# Iron in a recharged Czochralski melt: what responds when one condition changes?

I am modelling solar silicon pulled with recharging. Each run freezes a fraction $g$ = 0.8 of the melt. The leftover melt, the heel, stays in the crucible and is topped up for the next run. My model assumes a starting melt mass $M$ = 100 kg, an iron mass $I_a$ = 0.8 mg in every charge, and a segregation coefficient $k$ = 1 × 10⁻⁵ for iron.

After $n$ = 10 runs, which way and how far do the iron in the heel and the iron in the last crystal move if I change one condition? Can I see that before calculating?

## Answer

With your parameters the heel counts the iron that was added, while the crystal samples that inventory in proportion to $k$.

**Premises.** Concentrations are mass fractions, and $k$ is the constant ratio of solid to melt concentration at the interface, with $0<k<1$. The melt is well mixed, iron does not diffuse in the solid, and none evaporates or is exchanged with the crucible. Every charge, the first included, brings $I_a$ and fills the crucible to $M$. All numbers are results of this model.

**One run.** Let $x$ be the frozen fraction and $I$ the iron mass in the melt. Freezing a mass $M\,dx$ removes $kI\,dx/(1-x)$, so

$$\frac{dI}{dx}=-\frac{kI}{1-x},\qquad I(x)=I(0)(1-x)^k .$$

The heel therefore keeps the share

$$q=(1-g)^k=e^{-\varepsilon},\qquad \varepsilon=kL,\qquad L=-\ln(1-g).$$

**Many runs.** The heel's iron obeys $I_n=q(I_{n-1}+I_a)$ with $I_0=0$. Summing the geometric series gives

$$I_n=I_a\sum_{j=1}^{n}q^j=I_a\,\frac{q(1-q^n)}{1-q}.$$

Crystal $n$ takes the iron mass $I_n(1-q)/q$ into a silicon mass $gM$, so its mean concentration is

$$C_n=\frac{I_a(1-q^n)}{gM}.$$

For $n\varepsilon\ll1$, expansion in $\varepsilon$ gives the two rules to reason with:

$$I_n\approx nI_a\left[1-\frac{(n+1)\varepsilon}{2}\right],\qquad C_n\approx\frac{nI_a k}{M}\,\frac{L}{g}.$$

Since $e^{-j\varepsilon}\ge1-j\varepsilon$, the first is also a lower bound on $I_n$.

Your case has $\varepsilon$ = 1.61 × 10⁻⁵. The heel holds 7.9993 mg of the 8.0 mg added, and the last crystal has a mean iron fraction of 1.61 × 10⁻¹². The bound guarantees that the heel loses at most 1 percent of the added iron for at least 1241 runs.

### Reasoning, one change at a time

1. **Double the iron per charge.** The balance is linear in $I_a$, so $I_n$ and $C_n$ both double.

2. **Double the number of runs.** Both quantities are proportional to $1-q^n$ and grow by the factor $1+q^n$. With $q^n$ close to 1, this is just under 2.

3. **Raise $k$ tenfold.** The crystal takes nearly ten times as much iron. That is still a small part of the inventory, so the heel's iron falls by a relative amount of about $(n+1)\Delta\varepsilon/2$ = 7.97 × 10⁻⁴.

4. **Freeze more, $g$ = 0.9, at fixed $M$ and $I_a$.** The heel's iron falls by a relative amount of about $(n+1)k\,\Delta L/2$ = 3.81 × 10⁻⁵. Its silicon mass halves, so its concentration nearly doubles. The crystal now includes a richer tail, and $C_n$ rises in proportion to $L/g$.

5. **Give the first charge the same concentration as the recharges.** It has mass $M$ instead of $gM$, so it brings $I_a/g$. This adds $I_a(1/g-1)q^n$ to $I_n$. The inventory was about $nI_a$, so the heel's iron and $C_n$ both rise by a factor of about $1+(1-g)/(ng)$.

6. **Replace iron by a solute with an assumed $k$ = 0.3.** Now $q^n$ = 0.008, and the melt is near its steady state, in which each crystal removes what one charge adds. Thus $I_n\approx I_aq/(1-q)$ with the new $q$, far below $nI_a$. Also $C_n\approx I_a/(gM)$, which exceeds the iron value by a factor of about $1/(n\varepsilon)$, with iron's $\varepsilon$.

### Calculation

Each entry is a ratio to your starting case. The calculated columns use the unexpanded formulas.

| Change | $I_n$, reasoned | $I_n$, calculated | $C_n$, reasoned | $C_n$, calculated |
|---|---|---|---|---|
| 1. $I_a$ doubled | 2 | 2.0000 | 2 | 2.0000 |
| 2. $n$ doubled | 2 | 1.9998 | 2 | 1.9998 |
| 3. $k$ tenfold | 0.999203 | 0.999204 | 10 | 9.993 |
| 4. $g$ = 0.9 | 0.999962 | 0.999962 | 1.272 | 1.272 |
| 5. First charge brings $I_a/g$ | 1.025 | 1.025 | 1.025 | 1.025 |
| 6. $k$ = 0.3 | 0.161 | 0.160 | 6210 | 6160 |

Reasoning and calculation agree within one part in a thousand for the first five changes, and within 1 percent for the sixth.

The plot below shows, against $k$ at fixed $g$ = 0.8 and $n$ = 10, the heel's share of all the iron added, $I_n/(nI_a)$, and the last crystal's iron relative to one charge, $gMC_n/I_a$. Your model iron lies deep in the range where the heel keeps almost everything and the crystal follows the proportional rule $nkL$. Around $n\varepsilon=1$, at $k$ = 0.062, the regimes meet: the heel's share falls, and the crystal levels off at the iron of one charge, as in change 6.

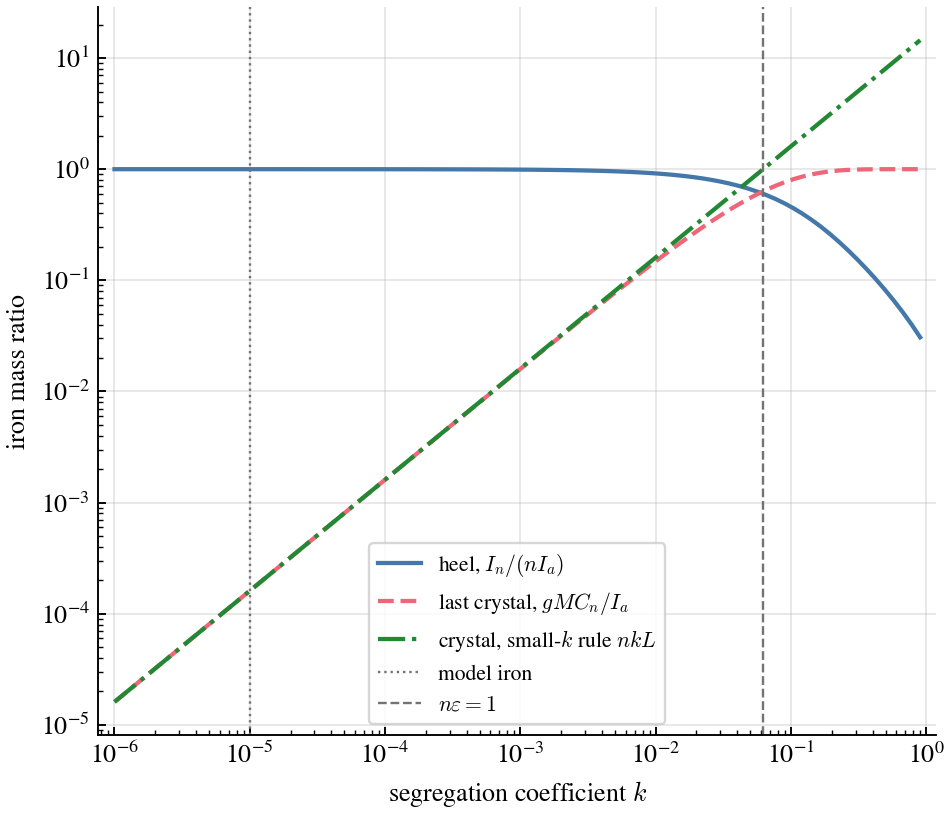

### One sign can reverse

Because $q^n=(1-g)^{nk}$, the crystal concentration is an average over the frozen fraction:

$$C_n=\frac{I_a}{M}\,\frac1g\int_0^g nk\,(1-x)^{nk-1}\,dx .$$

The integrand rises with $x$ for $nk<1$ and falls for $nk>1$. At fixed $M$ and $I_a$, freezing more therefore raises $C_n$ in the first case and lowers it in the second. Going from $g$ = 0.8 to 0.9 multiplies $C_n$ by 1.27 for your model iron, but by 0.895 for the solute of change 6.